# Threshold of an oxide-capped hydrogen-terminated diamond MOSFET: limits and scaling

## 1. The balance

A gate metal of work function $\Phi_M$ lies on an oxide of thickness $t$ and permittivity $\varepsilon$, with $C_{ox}=\varepsilon/t$. Below it is undoped diamond with gap $E_g$ and electron affinity $\chi$, which includes the hydrogen surface dipole and may be negative.

Conventions and premises:

- $q>0$, and the gate voltage $V_G$ is referred to the source, which sets the Fermi level of the channel.
- Threshold is the gate voltage at which this Fermi level meets the valence edge at the diamond surface.
- The charge per area $Q_f$ sits at the oxide/diamond interface. The oxide bulk and the diamond body carry no charge, and the field vanishes deep in the body.
- Holes form a sheet at the interface, in one spin-degenerate parabolic subband of mass $m$ whose top is the valence edge.
- All energies, $m$, $\varepsilon$ and $Q_f$ are independent of temperature.

**Predict:** how large is the voltage across the oxide at threshold?

Take the channel Fermi level as zero energy. The vacuum level is at $\chi+E_g$ on the diamond side and at $\Phi_M-qV_G$ on the gate side. The potential of the gate side relative to the diamond side is therefore

$$V_{ox}=V_G-V_0,\qquad V_0=\frac{\Phi_M-\chi-E_g}{q}.$$

The gate carries $C_{ox}V_{ox}$ per area. Neutrality requires $C_{ox}V_{ox}+Q_f+qN_T=0$, where $N_T$ is the hole density at threshold. With the density of states $g=m/(\pi\hbar^2)$ and $E$ measured downward from the edge,

$$N_T=\int_0^\infty\frac{g\,dE}{1+e^{E/k_BT}}=g\,k_BT\ln 2 .$$

Hence

$$V_T(T)=V_0-\frac{Q_f}{C_{ox}}-\frac{qN_T}{C_{ox}} .$$

As $T\to0$ the hole term vanishes:

$$\boxed{V_T(0)=\frac{\Phi_M-\chi-E_g}{q}-\frac{Q_f}{C_{ox}}}$$

A more negative $V_G$ draws in more holes, so the p-channel device is normally on when $V_T>0$. This means $Q_f<C_{ox}V_0-qN_T$, which sufficiently negative interface charge satisfies.

## 2. Dimensional analysis

Write $N=-Q_f/q$, which is positive for negative charge.

**Predict:** how many dimensionless groups control $V_T/V_0$?

For $V_0\neq0$ there are two:

$$\frac{V_T}{V_0}=1+a-b,\qquad a=\frac{qtN}{\varepsilon V_0},\qquad b=\frac{qtN_T}{\varepsilon V_0}.$$

Thickness and permittivity enter through $t/\varepsilon$, and mass and temperature through $mT$.

## 3. Small and large regimes

Let $r=a-b$, with $r\neq0$.

**Predict:** what is the first correction at each end of $r$?

$$V_T=V_0(1+r)\quad(|r|\ll1),\qquad V_T=rV_0\left(1+\frac1r\right)\quad(|r|\gg1).$$

Each series ends after its first correction, because $V_T$ is linear in $r$. Small $t$, large $\varepsilon$ or large $|V_0|$ leads to the first regime, and the opposite limits lead to the second. The crossover $|r|=1$ gives

$$t^*=\frac{\varepsilon|V_0|}{q|N-N_T|},\qquad \varepsilon^*=\frac{qt|N-N_T|}{|V_0|},\qquad |V_0|^*=\frac{qt|N-N_T|}{\varepsilon}.$$

The other parameters need their own splits:

| Parameter | Small: leading term, correction | Large: leading term, correction | Crossover |
|---|---|---|---|
| $\lvert N\rvert$ | $V_0-qtN_T/\varepsilon$, then $+qtN/\varepsilon$ | $qtN/\varepsilon$, then $+V_0-qtN_T/\varepsilon$ | $N^*=\lvert N_T-\varepsilon V_0/(qt)\rvert$ |
| $T$ | $V_T(0)$, then $-qtN_T/\varepsilon$ | $-qtN_T/\varepsilon$, then $+V_T(0)$ | $T^*=\dfrac{\lvert N+\varepsilon V_0/(qt)\rvert}{g k_B\ln2}$ |

At fixed $T$, the mass follows the temperature row, with $m^*=mT^*/T$.

**Predict:** what happens at $T^*$ if $V_T(0)>0$?

The two terms cancel, so $V_T=0$. Heating through $T^*$ turns the model device from normally on to normally off.

## 4. Gold on 100 nm alumina

The gate takes the gold (111) work function, 5.33 eV (compiled by Patra, 2017). The rest is a model with assumed values: $\chi=$ −1 eV, $E_g=$ 5.5 eV, relative oxide permittivity 9, hole mass 0.5 $m_e$ and $N=$ 5 × 10¹² cm⁻² of negative interface charge. The thickness is 100 nm and the temperature 300 K.

**Predict:** is this device normally on without interface charge?

As $T\to0$ it is, because $V_0=$ 0.830 V is positive. At 300 K it is not: the threshold holes number $N_T=$ 3.74 × 10¹² cm⁻², and normally-on operation requires $N>N^*=$ 3.33 × 10¹² cm⁻². The assumed charge meets this condition.

The threshold voltage $V_T$ is plotted against temperature with and without the assumed interface charge, for an oxide thickness of 100 nm, a relative permittivity of 9 and a hole mass of 0.5 $m_e$. Both lines fall with the same slope, and the device is normally on where its line lies above zero. The negative charge raises the line by the same voltage at every temperature, which moves the zero crossing from 33.1 K to $T^*=$ 434 K.

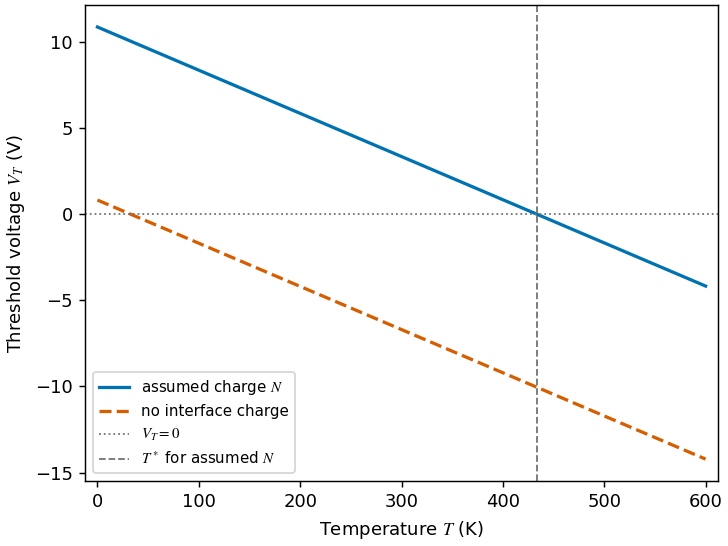

| Model result | Value |
|---|---|
| $V_T(0)$ | 10.9 V |
| $V_T$ at 300 K | 3.36 V |
| $t^*$ at 300 K | 32.8 nm |
| $\varepsilon^*/\varepsilon_0$ at 300 K | 27.4 |
| $\lvert V_0\rvert^*$ at 300 K | 2.53 V |
| $T^*$ | 434 K |
| $m^*/m_e$ at 300 K | 0.723 |

Since $t>t^*$, the net interface charge contributes more to this threshold than $V_0$ does. Since $T<T^*$, the model device is normally on at 300 K.